# Response of the Pulay force in H₂⁺

## Question

Use Hartree atomic units and real orbitals; primes denote $d/dR$, and the force is $-E'$. The nuclei A and B lie at $z=\mp R/2$ and carry the basis functions $\chi_{A,B}=e^{-r_{A,B}}/\sqrt\pi$. One electron occupies the gerade orbital. Take the model functional $E_{\rm Hxc}=E_{\rm H}+E_{\rm xc}=\tfrac g2\int n^2$.

Start from $R$ = 2 bohr and $g=0$. Predict, then calculate, the change of the Pulay term when

- **(a)** the bond is stretched to 10 bohr;
- **(b)** $g$ alone is raised to an assumed 1 hartree bohr³;
- **(c)** starting from (b), the Hamiltonian is built from $n_{\rm in}=n-d\,n'$, which lags the output density $n$ by an assumed $d$ = 0.1 bohr.

## Solution

**Gradient.** Let orbitals with fixed occupations $f_i$ solve $Hc_i=\varepsilon_iSc_i$, where $S$ is the overlap matrix and $H$ represents $h=-\tfrac12\nabla^2+v+v_{\rm Hxc}[n_{\rm in}]$, with $v=-1/r_A-1/r_B$. Differentiate $E=T_s+\int nv+E_{\rm Hxc}[n]+1/R$. By normalisation, the coefficient derivatives contribute $2f_i\varepsilon_i\,c_i'^{\,T}Sc_i=-f_i\varepsilon_i\,c_i^TS'c_i$. Hence, for any differentiable functional,

$$E'=G+\Delta+\int\big(v_{\rm Hxc}[n]-v_{\rm Hxc}[n_{\rm in}]\big)\,n'.\tag{1}$$

The Hellmann–Feynman and Pulay terms are

$$G=\int nv'-\frac1{R^2},$$

$$\Delta=\sum_{\mu\nu}P_{\mu\nu}\big(\langle\chi_\mu'|h|\chi_\nu\rangle+\langle\chi_\mu|h|\chi_\nu'\rangle\big)-\sum_{\mu\nu}W_{\mu\nu}S'_{\mu\nu},$$

with $P=\sum_if_ic_ic_i^T$ and $W=\sum_if_i\varepsilon_ic_ic_i^T$. The last term of (1) vanishes at self-consistency and is linear in $n-n_{\rm in}$ to leading order.

**Starting point.** In every case, inversion symmetry fixes $n=(\chi_A+\chi_B)^2/[2(1+s)]$, with overlap $s(R)=(1+R+R^2/3)e^{-R}$. For $g=0$,

$$E=-\frac12-\frac{J+K}{1+s}+\frac1R,\qquad G=\frac{I-J'/2}{1+s}-\frac1{R^2}.$$

Here $J=\int\chi_A^2/r_B=1/R-(1+1/R)e^{-2R}$, $K=\int\chi_A\chi_B/r_A=(1+R)e^{-R}$ and $I=\int\chi_A\chi_B\cos\theta/r_A^2$, with $\theta$ measured at A from the direction of B. Evaluating $I$ by quadrature gives $G$ = −0.116, $E'$ = −0.0538 and $\Delta=E'-G$ = 0.0623 hartree/bohr.

**(a) Stretching.** *Reasoning.* Without overlap, a nucleus feels no force from its own spherical cloud and sees the other nucleus screened by half an electron, so $G\approx-1/(2R^2)$. The energy of an unpolarised atom and a proton is flat, so $\Delta\approx1/(2R^2)$. The Pulay term falls but stays positive.

*Calculation.* The formulas above give $\Delta$ = 0.00517 hartree/bohr, against the predicted 0.00500.

**(b) Interaction.** *Reasoning.* The density is unchanged, so $G$ is too. The whole response is $\delta\Delta=gN'/2$. Here $N$ is the integral $\int n^2$. Its limits are $N=1/(8\pi)$ as $R\to0$ and $N=1/(16\pi)$ as $R\to\infty$. Spreading this net drop over the starting separation, $R$ = 2 bohr, predicts $\delta\Delta\approx-g/(32\pi R)$, an added repulsion at this distance.

*Calculation.* Expand $(\chi_A+\chi_B)^4$, integrate, and differentiate the result:

$$N=\frac{1+4a+3s(2R)}{16\pi[1+s(R)]^2},\qquad a=8\pi\int\chi_A^3\chi_B=\frac{(6R-3)e^{-R}+(2R+3)e^{-3R}}{2R}.$$

This gives $N'$ = −0.00669 bohr⁻⁴.

The response $\delta\Delta=gN'/2$ is plotted against $R$ at fixed $g$ = 1 hartree bohr³, together with the estimate $-g/(32\pi R)$. The estimate has the right sign at the starting separation, but it uses only the net drop of $N$ and stays negative everywhere. The calculated response turns positive near $R$ = 3.8 bohr, where $N$ passes through a minimum, so at larger separations the interaction adds an attraction.

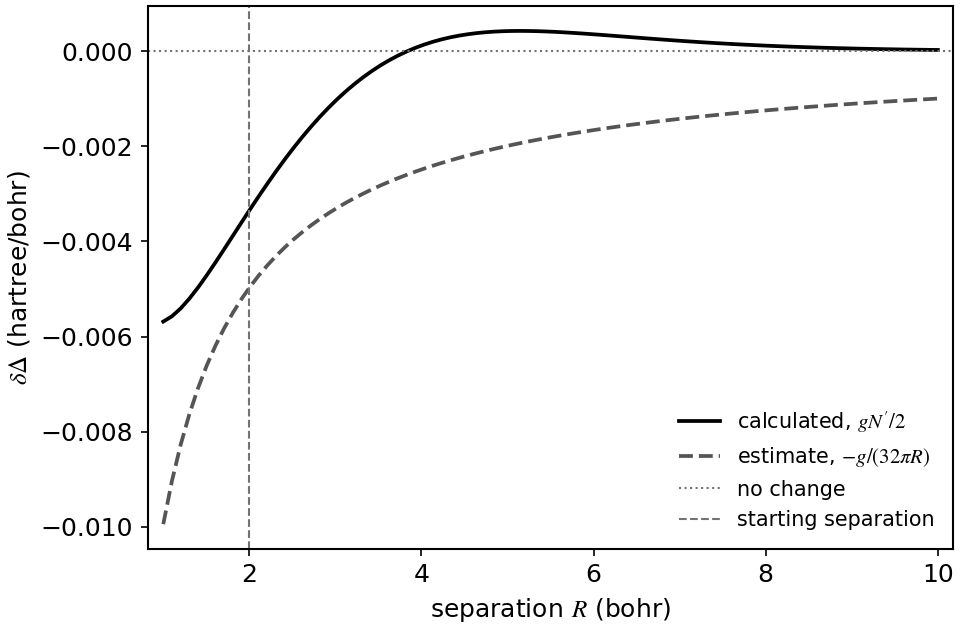

**(c) Lagging input.** *Reasoning.* Neither $E'$ nor $G$ changes, so (1) requires

$$\delta\Delta=-g\int(n-n_{\rm in})\,n'=-gd\int n'^2.$$

This is negative and linear in the lag. Two non-overlapping half-electron clouds, each moving by half the change in $R$, give the estimate $\int n'^2\approx\tfrac18\int(\partial_z\chi_A^2)^2=1/(48\pi)$.

*Calculation.* Quadrature with the full density gives $\int n'^2$ = 0.00576 bohr⁻⁵.

**Results for the model**, in hartree/bohr:

| Change | Predicted $\delta\Delta$ | Calculated $\delta\Delta$ |
|---|---|---|
| (a) stretching | −0.0573 | −0.0571 |
| (b) interaction | −0.00497 | −0.00335 |
| (c) lagging input | −6.63 × 10⁻⁴ | −5.76 × 10⁻⁴ |

Each prediction has the right sign and lies within a factor of two. In (a) and (b), $G+\Delta$ remains the slope of the energy. In (c) the shift is an error: the force $-(G+\Delta)$ is too repulsive by $gd\int n'^2$.